# Uhrig dynamical decoupling

A sequence of $n$ π pulses at the times $t_j=T\sin^2[j\pi/(2n+2)]$ makes the dephasing exponent of a two-level system scale as $T^{2n+2}$ for short total time $T$, provided the noise spectrum has a sharp high-frequency cutoff. The steps below derive this result with its prefactor and its error bound. At each **Predict**, work out an answer before reading on.

## Premises

1. The system has two levels, $|0\rangle$ and $|1\rangle$, with $\sigma_z=+1$ and $-1$. In the frame rotating at the mean transition frequency, the Hamiltonian between pulses is $H=\tfrac12\hbar\beta(t)\sigma_z$. All frequencies are angular.
2. The detuning $\beta(t)$ is a real, classical, stationary Gaussian process with zero mean, correlation function $C(\tau)=\langle\beta(t+\tau)\beta(t)\rangle$ and variance $\Delta^2=C(0)>0$. Its spectrum $S(\omega)=\int_{-\infty}^{\infty}C(\tau)e^{i\omega\tau}d\tau$ is even and non-negative.
3. The spectrum has a sharp cutoff: $S(\omega)=0$ for $|\omega|>\omega_c$.
4. Each pulse is an instantaneous rotation by π about $x$, with propagator $-i\sigma_x$. The pulses act at $0<t_1<\dots<t_n<T$, and we set $t_0=0$ and $t_{n+1}=T$.

## Step 1. The propagator for one noise history

Between pulses the Hamiltonians at different times commute. The propagator from $t_j$ to $t_{j+1}$ is therefore

$$U_j=e^{-i\varphi_j\sigma_z/2},\qquad \varphi_j=\int_{t_j}^{t_{j+1}}\beta(t)\,dt .$$

Up to a global phase, the whole sequence gives $U=U_n\sigma_xU_{n-1}\cdots\sigma_xU_0$.

> **Predict.** Move every $\sigma_x$ to the far left. With which sign does $\varphi_j$ survive?

Since $\sigma_z\sigma_x=-\sigma_x\sigma_z$, each $\sigma_x$ that passes through $U_j$ reverses the sign of $\varphi_j$. There are $j$ such factors to the right of $U_j$, so the sign is $(-1)^j$. Define the **switching function** $y(t)=(-1)^j$ for $t_j<t<t_{j+1}$. Then

$$U=\sigma_x^{\,n}\,e^{-i\varphi\sigma_z/2},\qquad \varphi=\int_0^T y(t)\beta(t)\,dt .$$

After the known flip $\sigma_x^{\,n}$ is undone, the populations have their initial values and the off-diagonal element of the density matrix is $\rho_{01}(T)=e^{-i\varphi}\rho_{01}(0)$.

## Step 2. The average over histories

> **Predict.** Which property of the random phase $\varphi$ fixes $\langle e^{-i\varphi}\rangle$?

The phase is linear in a zero-mean Gaussian process, so it is a zero-mean Gaussian variable, fixed by its variance. The Gaussian integral gives the coherence factor $\langle e^{-i\varphi}\rangle=e^{-\chi}$, with the **dephasing exponent**

$$\chi=\tfrac12\langle\varphi^2\rangle=\frac12\int_0^T\!\!\int_0^T y(t)\,y(t')\,C(t-t')\,dt\,dt' . \tag{1}$$

Insert $C(\tau)=\frac1{2\pi}\int_{-\infty}^{\infty}S(\omega)e^{-i\omega\tau}d\omega$. The two time integrals become complex conjugates of each other, and the integrand is even in $\omega$. Hence

$$\chi=\frac1{2\pi}\int_0^{\infty}S(\omega)\,|f(\omega)|^2\,d\omega,\qquad f(\omega)=\int_0^T y(t)e^{i\omega t}\,dt . \tag{2}$$

In this convention the filter amplitude $f$ has the dimension of time. Integrating interval by interval gives

$$f(\omega)=\frac2\omega\sum_{j=0}^{n}(-1)^j\sin\frac{\omega(t_{j+1}-t_j)}2\;e^{i\omega(t_j+t_{j+1})/2}. \tag{3}$$

## Step 3. Moments control the low frequencies

By premise 3, the integral in (2) runs over $\omega T\le\omega_cT$, a range that shrinks to zero with $T$. So expand the exponential in $f$. Its series converges uniformly on $[0,T]$ and can be integrated term by term:

$$f(\omega)=\sum_{k=0}^{\infty}\frac{(i\omega)^k}{k!}M_k,\qquad M_k=\int_0^T t^k\,y(t)\,dt . \tag{4}$$

Each leading moment that vanishes removes one power of $\omega$ from $f$.

> **Predict.** How many consecutive moments $M_0,M_1,\dots$ can $n$ pulses cancel at most? Look for a polynomial that changes sign where $y$ does.

Take $P(t)=\prod_{j=1}^n(t-t_j)$. On the interval $(t_j,t_{j+1})$ it has $n-j$ negative factors, so

$$y(t)P(t)=(-1)^n|P(t)| . \tag{5}$$

The integral of $yP$ is therefore nonzero. It is also a linear combination of $M_0,\dots,M_n$, so these $n+1$ moments cannot all vanish. The most that $n$ pulses can achieve is $M_0=\dots=M_{n-1}=0$.

## Step 4. Time as an angle

Map $0\le t\le T$ onto $0\le\theta\le\pi$ by

$$t=T\sin^2\frac\theta2=\frac T2(1-\cos\theta),\qquad dt=\frac T2\sin\theta\,d\theta .$$

Place the pulses at equal steps of the angle, $\theta_j=j\pi/N$ with $N=n+1$. This defines the **Uhrig sequence**:

$$t_j=T\sin^2\frac{j\pi}{2n+2},\qquad j=1,\dots,n . \tag{6}$$

> **Predict.** What shape does $y$ have as a function of $\theta$, and what is its lowest harmonic?

It starts at $+1$ and changes sign at each multiple of $\pi/N$. It is thus a square wave, whose Fourier series begins at harmonic $N$:

$$y=\operatorname{sgn}(\sin N\theta)=\frac4\pi\sum_{m=1,3,5,\dots}\frac{\sin mN\theta}{m}.$$

The series converges in the mean square, so it can be integrated term by term against a sine. For positive integers $l$ and $l'$, $\int_0^\pi\sin l\theta\,\sin l'\theta\,d\theta=\frac\pi2\delta_{ll'}$. It follows that

$$\int_0^\pi y\,\sin l\theta\,d\theta=\begin{cases}0,&1\le l\le n,\\ 2,&l=n+1.\end{cases} \tag{7}$$

## Step 5. The moments vanish

In the new variable,

$$M_k=\left(\frac T2\right)^{k+1}\int_0^\pi y\,(1-\cos\theta)^k\sin\theta\,d\theta .$$

> **Predict.** What is the highest harmonic in $(1-\cos\theta)^k\sin\theta$, and what is its coefficient?

Use $2\cos\theta\sin l\theta=\sin(l+1)\theta+\sin(l-1)\theta$. Each multiplication by $1-\cos\theta$ turns a sum of sines into another sum of sines. It raises the highest harmonic by one and multiplies the coefficient of that harmonic by $-\tfrac12$. By induction from $\sin\theta$,

$$(1-\cos\theta)^k\sin\theta=\left(-\tfrac12\right)^k\sin(k+1)\theta+\sum_{l=1}^{k}a_{kl}\sin l\theta ,$$

with constants $a_{kl}$. For $k\le n-1$ every harmonic has $l\le n$, and (7) removes them all. For $k=n$ the highest harmonic survives and contributes $(T/2)^{n+1}(-\tfrac12)^n\cdot2$. Therefore

$$M_0=\dots=M_{n-1}=0,\qquad M_n=(-1)^n\frac{T^{n+1}}{4^n}. \tag{8}$$

The Uhrig sequence reaches the limit found in Step 3. As a check, $n=1$ gives $t_1=T/2$, and direct integration gives $M_1=T^2/8-3T^2/8=-T^2/4$.

## Step 6. The filter and its bounds

By (4) and (8), the series for $f$ starts with $(i\omega)^nM_n/n!$, so $|f|^2$ scales as $\omega^{2n}$ when $\omega T\to0$.

> **Predict.** Can the higher terms of the series lift $|f|$ above its leading term?

Let $p(t)$ be the polynomial of degree at most $n-1$ that equals $e^{i\omega t}$ at the $n$ pulse times. By (8), $\int_0^Typ\,dt=0$, so subtracting $p$ from $e^{i\omega t}$ in (2) leaves $f$ unchanged.

The Hermite–Genocchi formula applies to any function with $n$ continuous derivatives. It writes the interpolation remainder as $P(t)/n!$ times an average of the $n$th derivative, taken with non-negative weight over points $s$ in the span of $t,t_1,\dots,t_n$. Denoting this average by $\langle\cdot\rangle_t$, we have

$$f(\omega)=\frac{(i\omega)^n}{n!}\int_0^T y(t)P(t)\,\langle e^{i\omega s}\rangle_t\,dt .$$

By (5), $yP$ has one sign. Its integral is $M_n$, because $P$ has leading term $t^n$ and the lower moments vanish. Thus $yP/M_n$ is a normalized non-negative weight, and the two averages combine into one:

$$f(\omega)=\frac{(i\omega)^n}{n!}\,M_n\,\overline{e^{i\omega s}},\qquad 0\le s\le T .$$

An average of numbers of unit modulus has modulus at most 1, so the answer is no. For a lower bound, multiply the average by $e^{-i\omega T/2}$ and take the real part. The result is the average of $\cos\omega(s-T/2)$, which is at least $\cos(\omega T/2)$ for $0\le\omega T\le\pi$. Squaring gives

$$\cos^2\frac{\omega T}2\;\le\;\frac{|f(\omega)|^2}{T^2(\omega T/4)^{2n}/(n!)^2}\;\le\;1 . \tag{9}$$

The upper bound holds for every $\omega>0$, and the lower bound for $0<\omega T\le\pi$.

## Step 7. The dephasing exponent

> **Predict.** Insert (9) into (2). Which power of $T$ appears, and which property of the spectrum multiplies it?

The power is $T^{2n+2}$, and the spectrum enters through its moment

$$\lambda_n=\frac1\pi\int_0^{\omega_c}\omega^{2n}S(\omega)\,d\omega .$$

The cutoff makes this moment finite, with $\lambda_n\le\Delta^2\omega_c^{2n}$. For $\omega_cT\le\pi$, the factor $\cos^2(\omega T/2)$ is smallest at the cutoff. Under premises 1–4 the Uhrig sequence therefore obeys

$$\boxed{\;\chi_n^{*}\cos^2\frac{\omega_cT}2\le\chi\le\chi_n^{*},\qquad \chi_n^{*}=\frac{\lambda_n\,T^{2n+2}}{2\cdot4^{2n}\,(n!)^2}\;} \tag{10}$$

The upper bound holds for every $T$, and the lower bound for $\omega_cT\le\pi$. At fixed $n$ the two bounds meet as $\omega_cT\to0$, which proves $\chi\propto T^{2n+2}$ in that limit.

## Step 8. The role of the cutoff

> **Predict.** Drop premise 3 and take $C(\tau)=\Delta^2e^{-|\tau|/\tau_c}$, whose spectrum falls as $\omega^{-2}$. Does the power of $T$ still grow with $n$?

Insert $C=\Delta^2(1-|\tau|/\tau_c+\dots)$ into (1). For $n\ge1$ the constant term drops out because $M_0=0$. The function $Y(t)=\int_0^ty\,dt'$ then vanishes at both ends. Integrating by parts in $t$ and $t'$, with $\partial_t\partial_{t'}|t-t'|=-2\delta(t-t')$, gives

$$\chi=\frac{\Delta^2}{\tau_c}\int_0^TY(t)^2\,dt+O(T^4).$$

Since $Y$ is $T$ times a nonzero function of $t/T$, this noise gives $\chi\propto T^3$ at short times for every $n\ge1$.

## Numerical illustration: a dopant hyperfine coherence

Take two hyperfine levels of a donor in silicon as a model system obeying premises 1–4. Assume an rms detuning $\Delta$ = 6000 rad/s and a spectrum that is flat up to an assumed cutoff $\omega_c$ = 600 rad/s. The results belong to this model, not to the material. The coherence is to be kept for $T$ = 5 ms, so $\omega_cT$ = 3.0.

The variance fixes the height of the spectrum at $S=\pi\Delta^2/\omega_c$. Then $\lambda_n=\Delta^2\omega_c^{2n}/(2n+1)$, and (2) and (10) become

$$\chi=\frac{\Delta^2}{2\omega_c}\int_0^{\omega_c}|f|^2d\omega,\qquad \chi_n^{*}=\frac{(\Delta T)^2}{2(2n+1)(n!)^2}\left(\frac{\omega_cT}4\right)^{2n}.$$

> **Predict.** What is the smallest $n$ for which the upper bound guarantees $\chi<1/100$?

The table compares the bound with $\chi$ found by numerical integration, using (3) and (6).

| $n$ | $\chi$ | $\chi_n^{*}$ |
|---|---|---|
| 1 | 67.5 | 84.4 |
| 2 | 5.82 | 7.12 |
| 3 | 0.267 | 0.318 |
| 4 | 0.00745 | 0.00869 |
| 5 | 1.40 × 10⁻⁴ | 1.60 × 10⁻⁴ |

The answer is four pulses. They fall at 0.477 ms, 1.73 ms, 3.27 ms and 4.52 ms, and leave a coherence factor $e^{-\chi}$ = 0.993. Halving $T$ divides this $\chi$ by 912, compared with the short-time limit $2^{10}$.

Four equally spaced pulses at $t_j=(j-\tfrac12)T/4$ have $M_0=M_1=0$ but $M_2=T^3/64$, so their $|f|^2$ starts at $\omega^4$ instead of $\omega^8$. In the same noise they give $\chi$ = 0.277 and a coherence factor of 0.758. With the same number of pulses and the same total time, the Uhrig timing lowers the model's dephasing exponent by a factor of 37.

Each added Uhrig pulse steepens the low-frequency slope of the filter by two powers of $\omega$, as the logarithmic plot of $|f|^2/T^2$ from (3) against $\omega T$ shows for $n=1$ to $4$. The curve for four equally spaced pulses starts only as steeply as that for two Uhrig pulses. It lies above the four-pulse Uhrig curve all the way up to the cutoff at $\omega_cT$ = 3.0, and only this range contributes to $\chi$.

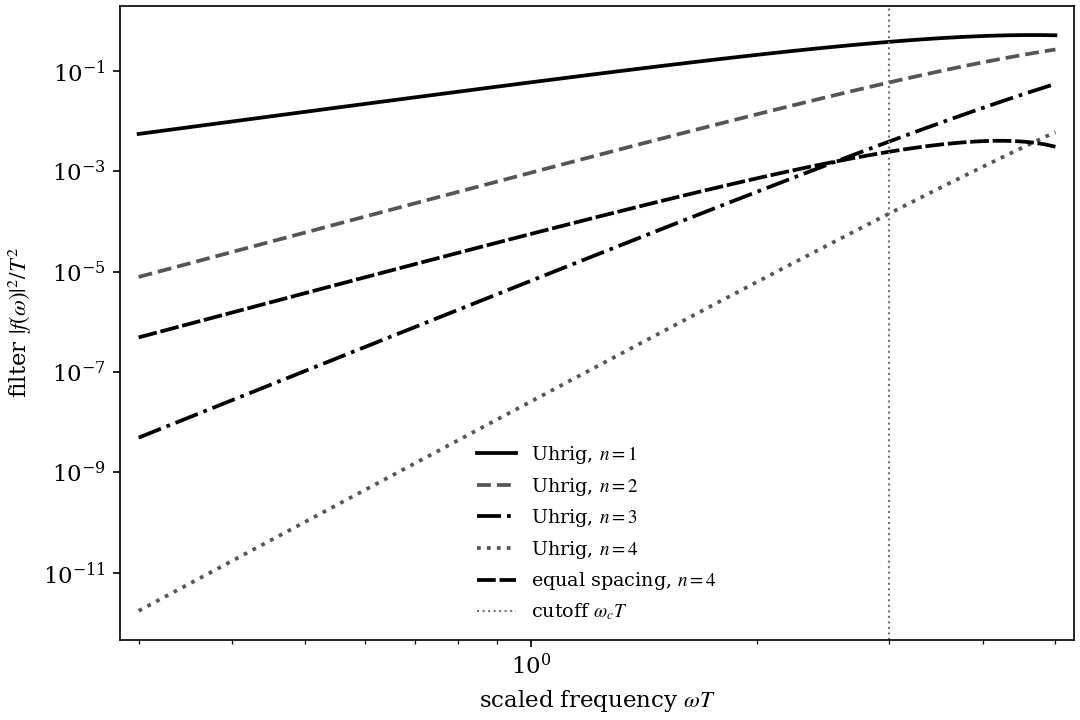

